# A softer switching function removes the free-energy barrier

Two particles that exert no force on each other are equally likely to be found at any relative position. Their free-energy profiles at 300 K are calculated here from exact formulas for three labels of the same configurations: the distance $r$, the sphere volume $v=4\pi r^3/3$, and the coordination variable $c=1/[1+(r/r_0)^{12}]$ with $r_0=4$ Å. Each profile is $F=-kT\ln p$, with $p$ the probability per unit of its label.

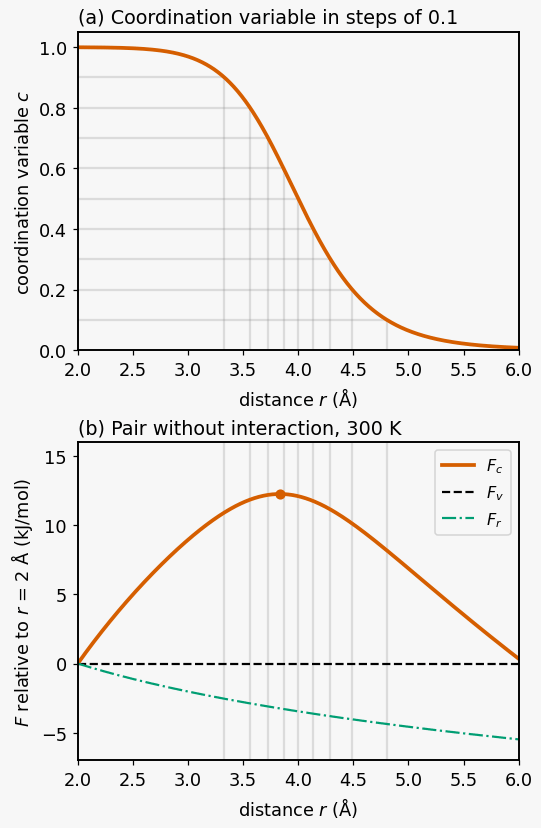

The dashed line in (b) is flat because equal volumes are equally probable. The orange hump must therefore come from how $c$ divides up volume. Follow the grey lines down from (a): each strip between neighbours spans 0.1 in $c$. The orange dot sits in a narrow strip, just left of the closest pair of lines. That strip holds the least volume, since shells of equal thickness are smaller further in. Few configurations per step of $c$ means high $F_c$.

**Prediction: change the exponent from 12 to 3, keep everything else, and the hump disappears.**

The new variable is $c=1/(1+v/v_0)$, where $v_0$ is the volume of a sphere of radius $r_0$. Equal steps of $c$ now enclose more and more volume on the way out, so no strip in the middle is the poorest. The profile becomes

$$F_c=-2kT\ln\left[1+(r/r_0)^3\right]+\text{const}.$$

With $kT=2.494$ kJ/mol, the orange curve in (b) should fall steadily from 0 at 2 Å to

$$-2(2.494)\ln\frac{4.375}{1.125}=-6.8\ \text{kJ/mol}$$

at 6 Å, ending below the green curve.

Panel (a) would still show an S-shaped curve, steepest near 3.2 Å. A steep section in $r$ is thus not enough to make a barrier here: $c$ must be steepest against *volume* at some intermediate distance. With exponent 12 it is; with exponent 3 its steepness against volume only decreases outwards.